\section{Re-adsorption time of an activated surface in vacuum}

In surface-activated bonding, a beam removes the adsorbed layer from a film, and the film is then brought into contact with its partner. Between beam-off and contact, gas molecules strike the bare surface and some of them stay. The time in which a stated coverage returns follows from the impingement rate of the gas and a balance of occupied sites. It fixes the longest delay compatible with a stated coverage limit.

\subsection{Premises and conventions}

The surface is flat and carries $N_s$ adsorption sites per unit area. The coverage $\theta$ is the expected fraction of these sites that are occupied, so $0\le\theta\le 1$. Time $t$ is counted from beam-off. The derivation uses the following premises.

\begin{enumerate}
\item The gas is ideal and consists of molecules of mass $m$. It is at rest as a whole, with uniform temperature $T$ and pressure $p$, both constant after beam-off.
\item The molecules arriving at the surface have the Maxwell velocity distribution of this gas. Capture at the surface changes the stream of departing molecules and leaves the arriving stream unchanged.
\item An arriving molecule is captured with probability $s>0$, which does not depend on $\theta$ up to the coverage considered.
\item Each captured molecule occupies $\nu$ sites. Capture without dissociation on one site has $\nu=1$. A diatomic molecule that splits into two atoms, each on its own site, has $\nu=2$.
\item Occupied sites stay occupied: there is no desorption and no passage of adsorbed particles into the film. No sites are filled from any source other than the gas.
\item The surface is bare at beam-off, $\theta(0)=0$, and faces the open gas until contact.
\end{enumerate}

The number $\nu$ has to be stated because $s$ counts molecules while $\theta$ counts sites.

\subsection{Impingement rate}

Let the $z$ axis be normal to the surface and point from the gas into the film. Molecules with $v_z>0$ then approach the surface. With $n$ molecules per unit volume, the number per unit volume with velocity in $d^3v$ is $n f(\mathbf v)\,d^3v$, where
\begin{equation}
f(\mathbf v)=\left(\frac{m}{2\pi k_BT}\right)^{3/2}
\exp\left[-\frac{m(v_x^2+v_y^2+v_z^2)}{2k_BT}\right].
\label{eq:maxwell}
\end{equation}

Consider an area $A$ of the surface and a short time $dt$. To first order in $dt$, collisions between molecules during this interval do not alter the count. The molecules with velocity $\mathbf v$ that reach $A$ within $dt$ are those that lie, at the start of the interval, in a slanted cylinder with base $A$ and height $v_z\,dt$. Its volume is $A v_z\,dt$. Division by $A\,dt$ and summation over all approaching velocities give the number of impacts per unit area and time,
\begin{equation}
\Phi=n\int_{-\infty}^{\infty}dv_x\int_{-\infty}^{\infty}dv_y
\int_0^{\infty}dv_z\;v_z f(\mathbf v).
\label{eq:fluxdef}
\end{equation}

The distribution is a product of three factors, one for each velocity component. The factors for $v_x$ and $v_y$ are normalized,
\begin{equation}
\sqrt{\frac{m}{2\pi k_BT}}\int_{-\infty}^{\infty}
e^{-mv_x^2/(2k_BT)}\,dv_x=1,
\label{eq:norm}
\end{equation}
and likewise for $v_y$. What remains is
\begin{equation}
\Phi=n\sqrt{\frac{m}{2\pi k_BT}}\int_0^{\infty}
v_z\,e^{-mv_z^2/(2k_BT)}\,dv_z .
\label{eq:fluxone}
\end{equation}
The substitution $u=mv_z^2/(2k_BT)$ has $v_z\,dv_z=(k_BT/m)\,du$, so that
\begin{equation}
\int_0^{\infty}v_z\,e^{-mv_z^2/(2k_BT)}\,dv_z
=\frac{k_BT}{m}\int_0^{\infty}e^{-u}\,du=\frac{k_BT}{m}.
\label{eq:integral}
\end{equation}
Insertion in Eq.~\eqref{eq:fluxone} gives
\begin{equation}
\Phi=n\sqrt{\frac{k_BT}{2\pi m}} .
\label{eq:fluxn}
\end{equation}
The ideal-gas law $p=nk_BT$ replaces the density by the pressure:
\begin{equation}
\Phi=\frac{p}{k_BT}\sqrt{\frac{k_BT}{2\pi m}}
=\frac{p}{\sqrt{2\pi mk_BT}} .
\label{eq:hk}
\end{equation}

If the capture probability depends on the velocity of the molecule, as $\sigma(\mathbf v)$, the number of captures per area and time is $n\int_{v_z>0}\sigma v_z f\,d^3v$. It equals $s\Phi$ when $s$ is defined as the average over impacts,
\begin{equation}
s=\frac{\int_{v_z>0}\sigma(\mathbf v)\,v_z f(\mathbf v)\,d^3v}
{\int_{v_z>0}v_z f(\mathbf v)\,d^3v}.
\label{eq:sdef}
\end{equation}
The weight $v_z$ appears because the average runs over impacts and not over the molecules present in a volume.

\subsection{Balance of occupied sites}

In the time $dt$, the area $A$ receives $\Phi A\,dt$ molecules and captures $s\Phi A\,dt$ of them. These occupy $\nu s\Phi A\,dt$ sites. The number of occupied sites is $N_sA\theta$, and no occupied site is vacated. Hence
\begin{equation}
N_s\frac{d\theta}{dt}=\nu s\Phi
=\frac{\nu s p}{\sqrt{2\pi mk_BT}} .
\label{eq:balance}
\end{equation}
The right-hand side is constant. Integration from $\theta(0)=0$ gives
\begin{equation}
\theta(t)=\frac{\nu s p}{N_s\sqrt{2\pi mk_BT}}\;t ,
\label{eq:theta}
\end{equation}
and solving for the time gives the re-adsorption time
\begin{equation}
t(\theta)=\frac{\theta N_s\sqrt{2\pi mk_BT}}{\nu s p} .
\label{eq:time}
\end{equation}

The factor $\sqrt{2\pi mk_BT}$ has the dimension of a momentum. Divided by a pressure it gives an area multiplied by a time, and the factor $N_s$ removes the area. The result is a time, as required.

For $\nu=1$ the denominator is $sp$. For $\nu=2$ the same coverage of sites returns in half that time at equal $s$, since each capture fills two sites.

\subsection{Longest delay before contact}

Let $\theta_m\le 1$ be the largest coverage permitted at contact. Equation~\eqref{eq:theta} increases with time, so the condition $\theta(t)\le\theta_m$ is equivalent to $t\le\tau$ with
\begin{equation}
\tau=\frac{\theta_m N_s\sqrt{2\pi mk_BT}}{\nu s p} .
\label{eq:delay}
\end{equation}
This is the longest delay between beam-off and contact for one surface.

A bond has two surfaces, $A$ and $B$. Let their beams be switched off at clock times $t_A$ and $t_B$, and let their longest delays be $\tau_A$ and $\tau_B$. If the coverage limit applies to each surface separately, contact at clock time $t_c$ has to satisfy both $t_c-t_A\le\tau_A$ and $t_c-t_B\le\tau_B$. Therefore
\begin{equation}
t_c\le\min(t_A+\tau_A,\;t_B+\tau_B).
\label{eq:two}
\end{equation}
For $\tau_A=\tau_B$, the surface whose beam was switched off first sets the limit.

\subsection{Changing pressure and several gases}

If the pressure changes slowly enough that the arriving molecules still follow Eq.~\eqref{eq:maxwell} at each instant, Eq.~\eqref{eq:balance} holds with $p(t)$. At constant $T$ and $s$, its integral up to the permitted coverage is
\begin{equation}
\int_0^{\tau}p(t)\,dt=X,\qquad
X=\frac{\theta_mN_s\sqrt{2\pi mk_BT}}{\nu s}.
\label{eq:dose}
\end{equation}
The permitted quantity is thus the exposure $X$, a pressure multiplied by a time. For a linear rise $p(t)=p_0+rt$ with $p_0>0$ and $r\ge0$, the condition reads
\begin{equation}
p_0\tau+\tfrac12 r\tau^2=X .
\label{eq:quadratic}
\end{equation}
For $r>0$ its positive root is $\tau=(\sqrt{p_0^2+2rX}-p_0)/r$. Multiplication of numerator and denominator by $\sqrt{p_0^2+2rX}+p_0$ yields
\begin{equation}
\tau=\frac{2X}{p_0+\sqrt{p_0^2+2rX}} ,
\label{eq:ramp}
\end{equation}
which also covers $r=0$, where it becomes $X/p_0$ in agreement with Eq.~\eqref{eq:delay}.

For several gases at constant partial pressures $p_j$, let each have its own $m_j$, $s_j$ and $\nu_j$, with every $s_j$ independent of the total coverage. The filling rates then add:
\begin{equation}
\frac{d\theta}{dt}=\sum_j\frac{\nu_js_jp_j}{N_s\sqrt{2\pi m_jk_BT}}
=\sum_j\frac{\theta_m}{\tau_j},
\label{eq:mixrate}
\end{equation}
where $\tau_j$ is the delay of Eq.~\eqref{eq:delay} for gas $j$ alone. Setting $\theta(\tau)=\theta_m$ gives
\begin{equation}
\frac1\tau=\sum_j\frac1{\tau_j}.
\label{eq:mix}
\end{equation}

\subsection{Sticking that falls with coverage}

Now let the third premise be relaxed, so that the capture probability is a function $s(\theta)>0$ for $0\le\theta\le\theta_m$. Separation of variables in Eq.~\eqref{eq:balance} gives, at constant pressure,
\begin{equation}
\tau'=\frac{N_s\sqrt{2\pi mk_BT}}{\nu p}
\int_0^{\theta_m}\frac{d\theta}{s(\theta)} .
\label{eq:vary}
\end{equation}
Suppose that $s(\theta)\le s_0$, with $s_0=s(0)$ the value on the bare surface. Then $1/s(\theta)\ge1/s_0$, and the integral is at least $\theta_m/s_0$. Consequently $\tau'\ge\tau$, where $\tau$ is Eq.~\eqref{eq:delay} evaluated with $s=s_0$. A delay planned with the bare-surface value therefore respects the coverage limit for every such $s(\theta)$.

As a model, let capture require two free sites whose occupations are statistically independent. Then $\nu=2$ and $s(\theta)=s_0(1-\theta)^2$. For $\theta_m<1$,
\begin{equation}
\int_0^{\theta_m}\frac{d\theta}{(1-\theta)^2}
=\frac{1}{1-\theta_m}-1=\frac{\theta_m}{1-\theta_m},
\qquad
\tau'=\frac{\tau}{1-\theta_m}.
\label{eq:block}
\end{equation}

\subsection{Numerical illustration: aluminium film in oxygen}

An aluminium film in oxygen is represented by a model film with an assumed site density $N_s$ of 1.2 × 10¹⁹ m$^{-2}$ and an assumed constant sticking probability $s$ of 0.02. Each captured O$_2$ molecule is assumed to split and to occupy two sites, $\nu=2$. The oxygen pressure is 10⁻⁶ Pa, the gas temperature is set to 300 K, and the molecular mass is 31.998 amu. Other gases are absent. The coverage permitted at contact is set to $\theta_m$ = 0.1.

Equation~\eqref{eq:hk} gives the impingement rate
\begin{center}
$\Phi$ = 2.69 × 10¹⁶ m$^{-2}$\,s$^{-1}$.
\end{center}
The rate at which sites are filled is $\nu s\Phi$ = 1.08 × 10¹⁵ m$^{-2}$\,s$^{-1}$, and the number of sites that may be filled is $\theta_mN_s$ = 1.20 × 10¹⁸ m$^{-2}$. Their quotient is the longest delay of Eq.~\eqref{eq:delay},
\begin{center}
$\tau$ = 1120 s, or 18.6 minutes.
\end{center}
The corresponding exposure is $X=p\tau$ = 0.00112 Pa\,s.

With the site-blocking model of Eq.~\eqref{eq:block} and $s_0$ equal to the same assumed sticking probability, the delay becomes 1240 s, which is longer than $\tau$. Since a probability cannot exceed 1, the shortest delay that any constant $s$ can give with the other inputs unchanged is $s\tau$ = 22.3 s, the value for $s=1$. These times belong to the model film, because they rest on its assumed site density and capture rule, and $\tau$ rests also on its assumed sticking probability.

The permitted coverage $\theta_m$ is varied in the plot, which shows the longest delay for constant sticking and for site blocking, with oxygen at 10⁻⁶ Pa and 300 K, $N_s$ = 1.2 × 10¹⁹ m$^{-2}$, $\nu=2$ and a bare-surface sticking probability of 0.02. The two delays nearly coincide at small $\theta_m$ and separate as the limit is relaxed, until at $\theta_m=1/2$ site blocking allows twice the delay of constant sticking.

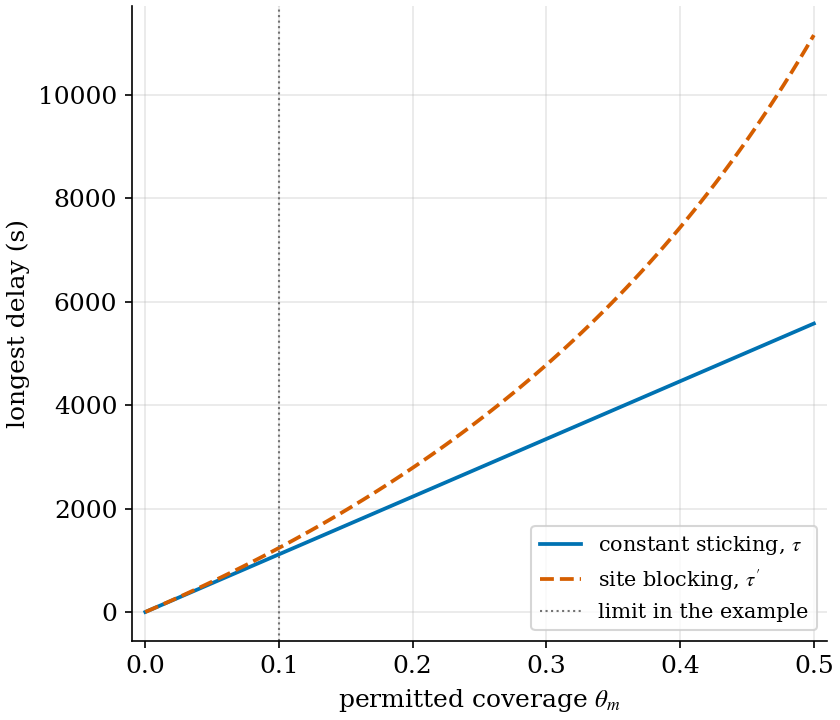

